Dear colleague,

In the model below, the slope of the capacitance spectrum of a p-i-n diode yields the density of defect states in the i-layer, provided that each state is weighted by its position in the layer. The derivation follows, with a numerical illustration for a model diode.

## Premises and conventions

The elementary charge $q$ is positive. $C$ is the capacitance per area, $\omega=2\pi f$ is the angular frequency, and small signals vary as $e^{i\omega t}$. The depth $E$ of a state is measured downward from the conduction band edge, $E=E_c-E_t>0$. The density of states $N_t(E)$ counts states per volume and energy.

1. The i-layer extends from the n-side at $x=0$ to the p-side at $x=W$, with uniform permittivity $\varepsilon$. There is no dc bias, and the bands bend linearly by $qV_{bi}$ across the layer.
2. $N_t(E)$ does not depend on $x$, and it varies little over a few $kT$.
3. The states exchange electrons with the conduction band alone. Exchange with the valence band is left out.
4. Electrons move quickly between the n-side and every point of the layer, so their quasi-Fermi level $E_F$ is flat and tied to the n-side. They are non-degenerate, and their own charge in the layer is left out of Poisson's equation.
5. The signal $\delta V$ is small compared with $kT/q$. The field change caused by the responding trapped charge is neglected in the potential that drives the states.

Let $\lambda=x/W$ be the relative distance from the n-side. With $E_n$ the value of $E_c-E_F$ at $x=0$, premise 1 gives

$$\eta(x)\equiv E_c(x)-E_F=E_n+qV_{bi}\,\lambda ,\qquad dx=\frac{W}{qV_{bi}}\,d\eta .$$

States of depth $E=\eta(x)$ cross the Fermi level at $x$. Each depth between $E_n$ and $E_n+qV_{bi}$ therefore has its own crossing point.

## Step 1: how one state responds

Let $f$ be the occupation of a state. It obeys

$$\frac{df}{dt}=c\,n\,(1-f)-e\,f,\qquad c=\sigma v_{th},\qquad n=N_c\,e^{-\eta/kT},$$

where $\sigma$ is the capture cross section, $v_{th}$ the thermal velocity and $N_c$ the effective density of states of the conduction band. With $\nu=\sigma v_{th}N_c$ the capture rate is $cn=\nu e^{-\eta/kT}$. In equilibrium, detailed balance with degeneracy factor 1 requires $e=\nu e^{-E/kT}$, and

$$f=\frac{cn}{cn+e}=\frac{1}{1+e^{(\eta-E)/kT}} .$$

Now raise the potential of the p-side by $\delta V$ relative to the n-side. By premise 5 the potential at $x$ rises by $\lambda\,\delta V$. This lowers the electron energy there, so $n$ changes by $\delta n=n\theta$ with $\theta=q\lambda\,\delta V/kT$. The emission rate $e$ stays fixed, since the state moves together with the band edge. To first order,

$$i\omega\,\delta f=cn\,\theta\,(1-f)-(cn+e)\,\delta f .$$

Solving for $\delta f$ and using $cn/(cn+e)=f$,

$$\delta f=\frac{f(1-f)\,\theta}{1+i\omega\tau},\qquad \frac1\tau=cn+e .$$

At the crossing point capture and emission are equally fast, so $1/\tau=2\nu e^{-E/kT}$. This is the origin of the factor 2 in the energy scale. The condition $\omega\tau<1$ at the crossing becomes

$$E<E_\omega,\qquad E_\omega=kT\ln\frac{2\nu}{\omega}.$$

States shallower than $E_\omega$ have a relaxation rate above $\omega$ at their crossing, and deeper ones have a rate below it.

## Step 2: all states at one position

The factor $f(1-f)$ confines the response at $x$ to depths within a few $kT$ of $\eta(x)$. By premise 2, $N_t(E)$ may be replaced there by $N_t(\eta)$, and the energy integral may be extended to infinity on both sides.

Two substitutions make this integral elementary. First, $df/dE=f(1-f)/kT$ at fixed $x$, so that $f$ itself can serve as the variable. Second, $cn+e=cn/f$, so that

$$\omega\tau=y f,\qquad y=\frac{\omega}{cn}=\frac{\omega}{\nu}\,e^{\eta/kT}.$$

The change in trapped electron density is then

$$\delta n_t=N_t(\eta)\,q\lambda\,\delta V\int_0^1\frac{df}{1+iyf}.$$

The capacitance needs the real part, for which

$$G(y)=\int_0^1\frac{df}{1+y^2f^2}=\frac{\arctan y}{y}.$$

$G$ falls from 1 at small $y$ to 0 at large $y$. Positions with small $\eta$ follow the signal in full, and those with large $\eta$ drop out.

## Step 3: from trapped charge to terminal charge

The small-signal potential $\delta\phi$ satisfies $\varepsilon\,\delta\phi''=q\,\delta n_t$, with $\delta\phi(0)=0$ and $\delta\phi(W)=\delta V$. The charge per area on the p-side is $\delta Q=\varepsilon\,\delta\phi'(W)$. By premises 3 and 4 the trapped electrons arrive from the n-side, so none of them passes through the p-side terminal.

Multiply Poisson's equation by $x$ and integrate by parts:

$$\int_0^W x\,\delta\phi''\,dx=W\,\delta\phi'(W)-\delta V .$$

Hence

$$\delta Q=\frac{\varepsilon}{W}\,\delta V+q\int_0^W\lambda\,\delta n_t\,dx .$$

An electron trapped at $x$ thus counts at the terminal with the fraction $\lambda$. The same fraction of the applied voltage drives its capture. The two factors multiply, and $C=\mathrm{Re}(\delta Q/\delta V)$ becomes

$$C(\omega)=\frac{\varepsilon}{W}+q^2\int_0^W\lambda^2N_t(\eta)\,G(y)\,dx .$$

With $dx=W\,d\eta/(qV_{bi})$ this is an integral over depth:

$$C(\omega)=\frac{\varepsilon}{W}+\frac{qW}{V_{bi}}\int_{E_n}^{E_n+qV_{bi}}\lambda^2N_t(\eta)\,G(y)\,d\eta,\qquad \lambda=\frac{\eta-E_n}{qV_{bi}} .$$

## Step 4: differentiate the spectrum

The frequency enters through $y\propto\omega$, so $\omega\,\partial G/\partial\omega=y\,G'(y)$. Define

$$K(y)=-y\,G'(y)=\frac{\arctan y}{y}-\frac{1}{1+y^2}.$$

Let $u=\ln y$. At fixed frequency $d\eta=kT\,du$, and therefore

$$-\omega\frac{dC}{d\omega}=\frac{qW\,kT}{V_{bi}}\int \lambda^2N_t\,K\,du .$$

The area under $K$ follows from the limits of $G$:

$$\int_{-\infty}^{\infty}K\,du=G(0)-G(\infty)=1 .$$

The integral is therefore a weighted mean of $\lambda^2N_t$. Suppose that this product varies little over the width of $K$, and that the ends of the layer lie outside that width. The product can then be taken at $E_\omega$ and drawn out of the integral. With

$$\lambda_\omega=\frac{E_\omega-E_n}{qV_{bi}}$$

the result is

$$\boxed{N_t(E_\omega)=-\frac{V_{bi}}{qW\,kT}\,\frac{1}{\lambda_\omega^{2}}\;\omega\frac{dC}{d\omega}}$$

The minus sign makes $N_t$ positive, since $C$ falls with frequency.  For a crossing inside the layer the weight $1/\lambda_\omega^2$ exceeds 1.

A sharp cutoff gives the same formula. Replace $G$ by 1 for $\eta<E_\omega$ and by 0 beyond:

$$C(\omega)=\frac{\varepsilon}{W}+\frac{qW}{V_{bi}}\int_{E_n}^{E_\omega}\lambda^2N_t\,d\eta .$$

Since $\omega\,dE_\omega/d\omega=-kT$, differentiating the upper limit reproduces the boxed result.

## Step 5: the energy resolution

The width of $K$ follows from its moments. For $0<s<1$ let

$$M(s)=\int_{-\infty}^{\infty}e^{su}K\,du=-\int_0^\infty y^sG'(y)\,dy .$$

Integrating by parts twice, with boundary terms that vanish in this range of $s$,

$$M(s)=s\int_0^\infty y^{s-2}\arctan y\,dy=\frac{s}{1-s}\int_0^\infty\frac{y^{s-1}}{1+y^2}\,dy=\frac{1}{1-s}\;\frac{\pi s/2}{\sin(\pi s/2)} .$$

$K$ falls as $y^2$ toward small $y$ and as $1/y$ toward large $y$. The defining integral therefore converges for $-2<s<1$, and the formula continues through $s=0$. There

$$\ln M(s)=s+\left(\frac12+\frac{\pi^2}{24}\right)s^2+\dots$$

The coefficient of $s$ is the mean of $u$, and twice the coefficient of $s^2$ is its variance:

$$\langle u\rangle=1,\qquad \mathrm{var}(u)=1+\frac{\pi^2}{12}.$$

The mean depth sampled is $kT[\ln(\nu/\omega)+1]$. It lies $(1-\ln2)kT$, or 0.307 $kT$, deeper than $E_\omega$. The standard deviation is 1.35 $kT$. The resolution is thus of order $kT$, and the offset of the label $E_\omega$ is smaller than this width.

## Numerical illustration

Take a model diode with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| i-layer width $W$ | 500 nm |
| band bending $V_{bi}$ | 1.0 V |
| $E_n$ at the n-side end | 0.30 eV |
| capture cross section $\sigma$ | 10⁻¹⁵ cm² |
| thermal velocity $v_{th}$ | 10⁷ cm/s |
| $N_c$ | 10²⁰ cm⁻³ |
| relative permittivity | 12 |

The made-up readings at 350 K are $C_1=$ 21.76 nF/cm² at $f_1=$ 50 Hz and $C_2=$ 21.63 nF/cm² at $f_2=$ 200 Hz.

**Energy.** The attempt frequency is $\nu=$ 1.00 × 10¹² s⁻¹, and $kT=$ 30.2 meV. The midpoint on the logarithmic frequency axis is $\sqrt{f_1f_2}=$ 100 Hz, or $\omega=$ 628 s⁻¹. This gives $E_\omega=$ 0.660 eV.

**Position.** The crossing lies at $\lambda_\omega=$ 0.360, so the weight is $1/\lambda_\omega^2=$ 7.72. Both ends of the layer are more than 10 $kT$ away from $E_\omega$ in energy.

**Slope.** Because $\omega\,dC/d\omega=dC/d\ln\omega$, the mean slope between the readings is

$$-\omega\frac{dC}{d\omega}\to\frac{C_1-C_2}{\ln(f_2/f_1)},$$

which equals 0.0938 nF/cm².

**Density.** The boxed formula yields $N_t(E_\omega)=$ 3.00 × 10¹⁵ eV⁻¹ cm⁻³.

The finite resolution can be corrected if $N_t$ is uniform in energy. The weighted mean of $\lambda^2$ is then the square of its mean position plus its variance. Averaging the slope over the interval $\ell=\ln(f_2/f_1)$ adds $\ell^2/12$ to the variance of $u$. With $a=qV_{bi}/kT$, the boxed formula overestimates a uniform density by the factor

$$r=\frac{\left(\lambda_\omega+\dfrac{1-\ln2}{a}\right)^2+\dfrac{1}{a^2}\left(1+\dfrac{\pi^2}{12}+\dfrac{\ell^2}{12}\right)}{\lambda_\omega^2}.$$

Here $r=$ 1.07, and the uniform density that reproduces the difference of the two readings is $N_t/r=$ 2.81 × 10¹⁵ eV⁻¹ cm⁻³.

The density inferred with the weight $1/\lambda_\omega^2$ is compared with the one inferred without it, each divided by the true density. Both follow from the local slope of the full spectrum for a uniform $N_t$, with the diode parameters of the table and the temperature held at 350 K. The weighted result approaches the true density from above as $E_\omega$ moves away from $E_n=$ 0.30 eV, while the unweighted one stays far below it throughout the range shown.

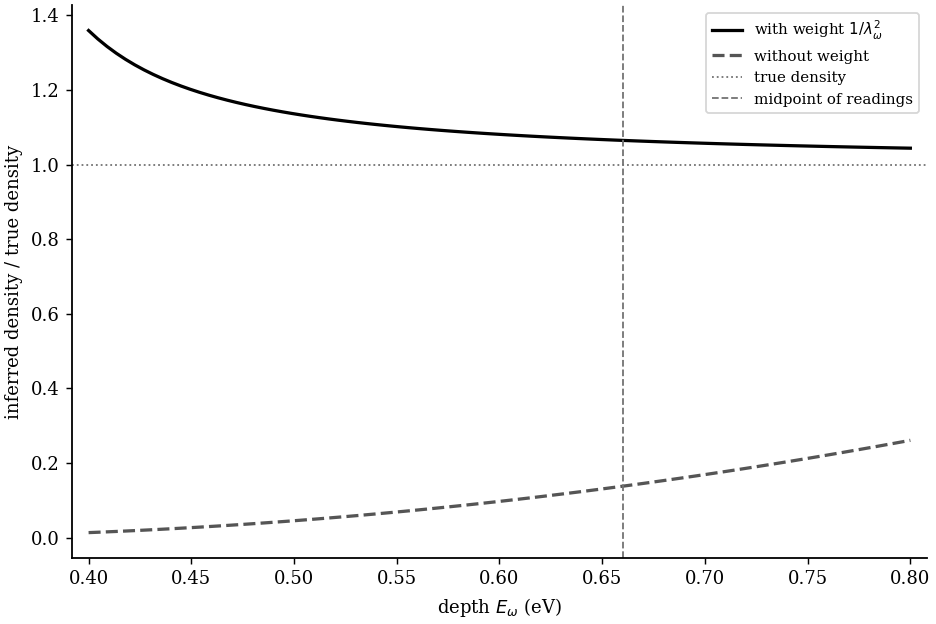

Premise 5 can be checked for this uniform density with the sharp cutoff. The responding charge makes $\delta\phi$ convex, so $\delta\phi\le\lambda\,\delta V$ and $\delta n_t\le qN_t\lambda\,\delta V$, where $N_t$ now denotes the uniform density. For unit charge at $\lambda'$, the potential at $\lambda$ is proportional to the smaller of the two coordinates times one minus the larger, which does not exceed $\lambda(1-\lambda')$. The relative reduction of the driving potential is therefore at most

$$\frac{q^2N_tW^2}{\varepsilon}\int_0^{\lambda_\omega}\lambda'(1-\lambda')\,d\lambda'=\frac{q^2N_tW^2}{\varepsilon}\left(\frac{\lambda_\omega^2}{2}-\frac{\lambda_\omega^3}{3}\right).$$

This bound is 5.2 percent, so in the model the responding states leave the driving potential close to linear. The density found belongs to the model diode with its assumed parameters, at the depth $E_\omega$ and with a resolution of order $kT$.